# The stiffness that a crystal's own field adds

In an undoped polar crystal such as GaAs, an optical vibration moves one sublattice by $u$ against the other. At zero macroscopic field this gives each primitive cell, of volume $V$, a dipole $Zeu$, where $Z$ is the Born charge number. Whether a field arises depends on the direction of $u$ relative to the wavevector $q$.

In the lower half of panel (a), the displacements converge on one grey strip and diverge from the other, leaving bound charge there. Compare the black and orange arrows at any position between the strips: the field pushes the sublattices back. With no free charge, a longitudinal wave has zero electric displacement, so

$$E=-\frac{Ze}{\varepsilon_0\varepsilon_\infty V}\,u ,\qquad k_E=\frac{Z^2e^2}{\varepsilon_0\varepsilon_\infty V}.$$

Here $\varepsilon_\infty$ is the electronic permittivity and $k_E$ the added stiffness. The wavelength has dropped out: stretching the wave dilutes the bound charge but widens the regions that hold it, and the field stays the same.

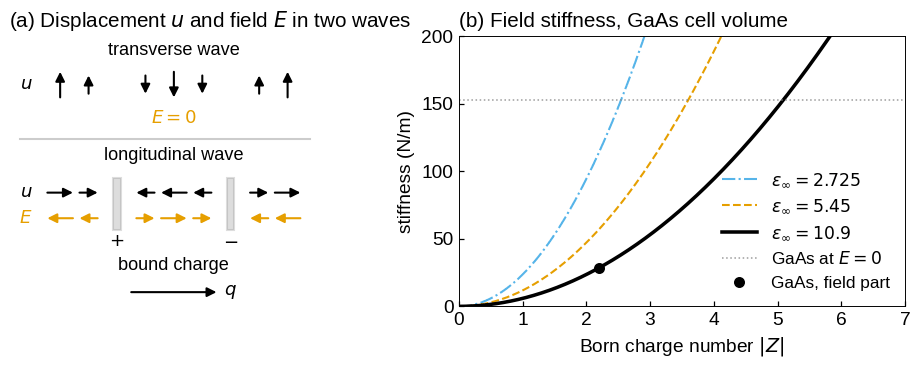

## One curve in place of three

The dotted line in panel (b) is the stiffness $K$ of GaAs without the field. Where a curve crosses it, the field doubles the total stiffness, and the longitudinal frequency is $\sqrt2$ times the transverse one. Read the charge at the light blue crossing, then at the black one. The second is twice the first, because $\varepsilon_\infty$ is four times larger and only $Z^2/\varepsilon_\infty$ counts at fixed volume.

The GaAs dot lies far below its crossing. Its height, divided by that of the dotted line, gives

$$\frac{\omega_{LO}}{\omega_{TO}}=\sqrt{1+\frac{k_E}{K}}\approx1.09 .$$

This returns the measured ratio, 292 to 268 cm⁻¹, from which the dot's charge was derived.

## A crystal that is not drawn

Imagine a crystal with the cell volume, reduced mass and $K$ of GaAs, but with $|Z|=3$ and $\varepsilon_\infty=8$. No curve belongs to it, yet the black one will serve. The charge that gives the same $Z^2/\varepsilon_\infty$ there is

$$|Z|_{\text{black}}=3\sqrt{\frac{10.9}{8}}\approx3.5 .$$

Read the height of the black curve at this charge and put it into the frequency ratio. With the transverse mode still at 268 cm⁻¹, the longitudinal mode should come out near 325 cm⁻¹.

Now let the cell volume be 20% larger, with everything else kept. Divide your height by 1.2 before taking the root: the longitudinal mode falls to about 316 cm⁻¹, while the transverse mode, which carries no field, stays where it was.